## Invisible mask components and the freedom count

### Premises and conventions

All lengths are at wafer scale: mask coordinates are divided by the reduction ratio of the lens. $\lambda$ is the vacuum wavelength, $\mathrm{NA}$ the image-side numerical aperture including the index of the immersion liquid, and

$$f_c=\frac{\mathrm{NA}}{\lambda}.$$

Spatial frequencies are in cycles per length. The derivation uses four premises.

1. **Thin mask.** An incident wave is multiplied by a transmission $t(\mathbf x)$ that does not depend on the angle of incidence.
2. **Periodic cell.** The mask repeats on a square cell of side $L$, so that
$$t(\mathbf x)=\sum_{\mathbf n\in\mathbb Z^2}T_{\mathbf n}\,e^{2\pi i\,\mathbf n\cdot\mathbf x/L}.$$
3. **Source.** Mutually incoherent plane waves $e^{2\pi i\,\mathbf s\cdot\mathbf x}$ with weight $S(\mathbf s)\ge 0$ illuminate the mask, and $S(\mathbf s)=0$ for $|\mathbf s|>\sigma f_c$, with $0<\sigma\le1$.
4. **Lens.** A wave of transverse frequency $\mathbf q$ leaving the mask arrives at focus position $z$ with the vector amplitude $\mathbf P_{\mathbf s}(\mathbf q;z)$. This contains polarisation, aberrations and defocus, and it vanishes for $|\mathbf q|>f_c$.

Behind the mask, source point $\mathbf s$ produces the field $t(\mathbf x)e^{2\pi i\,\mathbf s\cdot\mathbf x}$, whose orders have frequencies $\mathbf n/L+\mathbf s$. The lens weights each order. The common factor $e^{2\pi i\,\mathbf s\cdot\mathbf x}$ has modulus one and drops out of the intensity. Adding the intensities of all source points gives

$$I(\mathbf x;z)=\int d^2s\,S(\mathbf s)\left|\sum_{\mathbf n}T_{\mathbf n}\,\mathbf P_{\mathbf s}\!\left(\tfrac{\mathbf n}{L}+\mathbf s;z\right)e^{2\pi i\,\mathbf n\cdot\mathbf x/L}\right|^2. \tag{1}$$

An unpolarised source gives a sum of two such expressions, and the argument below applies to each.

### Which components are invisible

Order $\mathbf n$ contributes to (1) only if some source point satisfies both $|\mathbf s|\le\sigma f_c$ and $|\mathbf n/L+\mathbf s|\le f_c$. The triangle inequality then gives

$$\left|\frac{\mathbf n}{L}\right|\le\left|\frac{\mathbf n}{L}+\mathbf s\right|+|\mathbf s|\le(1+\sigma)f_c. \tag{2}$$

Hence every $T_{\mathbf n}$ with $|\mathbf n|/L>(1+\sigma)f_c$ is multiplied by zero for every source point and every $z$. This proves the first result:

> Two thin masks whose spectra agree for all frequencies up to $(1+\sigma)\mathrm{NA}/\lambda$ give identical images at every focus.

The proof uses the supports of $S$ and $\mathbf P_{\mathbf s}$ and not their values. The two images therefore also agree for every source shape inside the disc $|\mathbf s|\le\sigma f_c$ and for every aberration.

**The radius cannot be lowered for a filled source.** Let $S>0$ throughout $|\mathbf s|<\sigma f_c$, and take a scalar, aberration-free lens in focus: $P(\mathbf q)=1$ for $|\mathbf q|\le f_c$ and $0$ outside. Consider the mask $t=a+b\,e^{2\pi i\,\mathbf g\cdot\mathbf x}$ with $a,b>0$, $a+b\le1$ and $\mathbf g=\mathbf n/L\neq0$. The zero order passes from every source point, because $\sigma\le1$. Expanding the square in (1), with $P^2=P$, gives

$$I=a^2\!\int\! S\,d^2s+\left[b^2+2ab\cos(2\pi\,\mathbf g\cdot\mathbf x)\right]J(\mathbf g),\qquad J(\mathbf g)=\int S(\mathbf s)P(\mathbf s+\mathbf g)\,d^2s. \tag{3}$$

$J(\mathbf g)$ is the source weight in the overlap of two discs, of radii $\sigma f_c$ and $f_c$, with centres a distance $|\mathbf g|$ apart. The overlap has positive area exactly when $|\mathbf g|<(1+\sigma)f_c$. Every component below the limit can therefore change an image.

The overlap weight $J(\mathbf g)$ in (3) is plotted against $|\mathbf g|/f_c$ for a uniformly filled source and three values of $\sigma$, as a fraction of its value at $\mathbf g=0$. Each curve keeps its full height up to $|\mathbf g|=(1-\sigma)f_c$, then falls and reaches zero at $(1+\sigma)f_c$. The curves flatten towards this limit, so that only a small part of the source makes a component just below it visible.

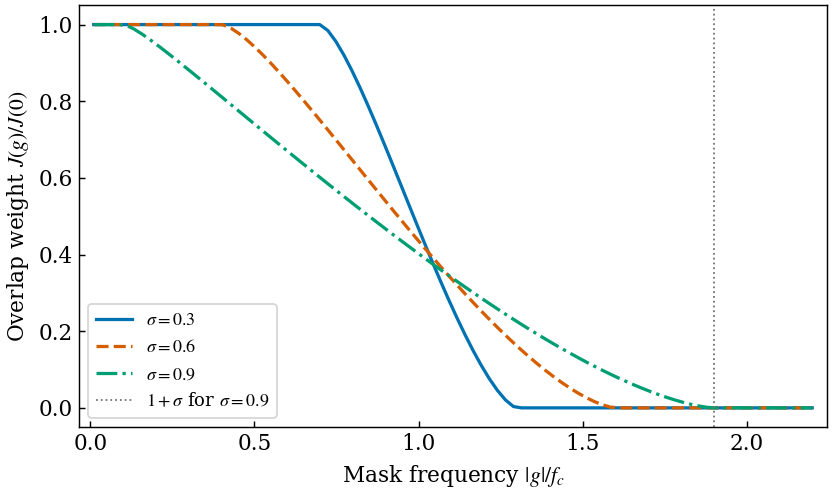

### Counting orders

Let $\mathcal N(\rho)$ be the number of integer vectors with $|\mathbf n|\le\rho$. Counting column by column,

$$\mathcal N(\rho)=\sum_{|m|\le\rho}\left(2\left\lfloor\sqrt{\rho^2-m^2}\right\rfloor+1\right). \tag{4}$$

Place a unit square around each counted vector. The total area of the squares is $\mathcal N(\rho)$. No point of a square is farther than $1/\sqrt2$ from its centre, so the squares lie inside the disc of radius $\rho+1/\sqrt2$. Conversely, each point of the plane lies in the square of some integer vector at most $1/\sqrt2$ away, so the squares cover the disc of radius $\rho-1/\sqrt2$. Thus, for $\rho\ge1/\sqrt2$,

$$\pi\left(\rho-\tfrac1{\sqrt2}\right)^2\le\mathcal N(\rho)\le\pi\left(\rho+\tfrac1{\sqrt2}\right)^2. \tag{5}$$

With $\rho=fL$, division by $L^2$ and the limit $L\to\infty$ give

$$\frac{\mathcal N(fL)}{L^2}\to\pi f^2. \tag{6}$$

### The coherent case

Let the source be a single axial plane wave, $\mathbf s=0$. The wafer field is

$$\mathbf E(\mathbf x;z)=\sum_{|\mathbf n|\le f_cL}T_{\mathbf n}\,\mathbf P_0\!\left(\tfrac{\mathbf n}{L};z\right)e^{2\pi i\,\mathbf n\cdot\mathbf x/L}. \tag{7}$$

The same $\mathcal N(f_cL)$ coefficients determine the field at every focus. If $\mathbf P_0\ne0$ throughout the pupil, the field in one plane conversely determines each of them. By (6), the number of complex mask coefficients that reach the wafer per unit area is

$$\boxed{\,n_{\rm coh}=\pi\left(\frac{\mathrm{NA}}{\lambda}\right)^2\,} \tag{8}$$

in the limit of a large cell.

This number limits the images that can be requested. The intensity $|\mathbf E|^2$ contains differences $\mathbf n-\mathbf n'$ of passed orders, so its frequencies reach at most $2f_c$. A real function has $T_{-\mathbf n}=T_{\mathbf n}^*$: its zero order is one real number, and each pair $\pm\mathbf n$ supplies two. A real target with this bandwidth thus has $\mathcal N(2f_cL)$ real parameters.

The mask supplies $2\mathcal N(f_cL)$ real numbers. A common phase of all $T_{\mathbf n}$ leaves the intensity unchanged and can be used to make $T_{\mathbf 0}$ real, which leaves $2\mathcal N(f_cL)-1$. The map from these numbers to the image in one plane is polynomial. When

$$2\mathcal N(f_cL)-1<\mathcal N(2f_cL), \tag{9}$$

it maps a space into one of higher dimension, and its range has measure zero. By (6), the two sides per unit area tend to $2\pi f_c^2$ and $4\pi f_c^2$, so (9) holds for every sufficiently large cell. Almost every target of bandwidth $2f_c$ then has no exact coherent solution.

### Non-uniqueness for a pixelated mask

Return to the partially coherent source. Divide the cell into $(L/p)^2$ square pixels of side $p$, with $L/p$ an integer, each with a real amplitude transmission between 0 and 1. The map from pixel values to Fourier coefficients is linear. By the pair count above, the visible coefficients of a real mask comprise $\mathcal N\big((1+\sigma)f_cL\big)$ real numbers. The rank of the map to them cannot exceed this number, so the rank–nullity theorem gives for the dimension $d$ of the space of invisible pixel changes

$$d\ge\left(\frac Lp\right)^2-\mathcal N\big((1+\sigma)f_cL\big). \tag{10}$$

Suppose the right side is positive and all pixel values lie strictly between 0 and 1. A sufficiently small invisible change then keeps them in that range. The result is a continuous family of admissible masks with identical images at every focus. A cost function built from images alone cannot distinguish its members.

### Illustration: ArF immersion

Take $\lambda$ = 193 nm, $\mathrm{NA}$ = 1.35 and $\sigma$ = 0.9, with a cell of side $L$ = 1000 nm and pixels of side $p$ = 20 nm. The pupil radius is $f_c$ = 0.006995 nm⁻¹. Mask components with periods below

$$\frac{\lambda}{(1+\sigma)\mathrm{NA}}$$

= 75.2 nm are invisible.

Equation (4) gives the counts for this cell:

| Quantity | Radius $\rho$ | Count $\mathcal N(\rho)$ | Disc area $\pi\rho^2$ |
|---|---:|---:|---:|
| Coherent field, axial source | 6.99 | 145 | 153.7 |
| Visible mask orders, partially coherent source | 13.29 | 553 | 554.9 |
| Coherent image bandwidth | 13.99 | 609 | 614.8 |

In the coherent case, 145 complex coefficients reach the wafer. They supply 289 real parameters for an image space of dimension 609, so condition (9) is met.

The density in (8) is 1.537 × 10⁻⁴ nm⁻². Direct counting in a larger cell of side 10000 nm gives 1.535 × 10⁻⁴ nm⁻².

For the partially coherent source, the pixelated cell has 2500 real unknowns, of which the images can depend on at most 553 independent linear combinations. By (10), at least **1947 independent pixel changes per cell are invisible at every focus**.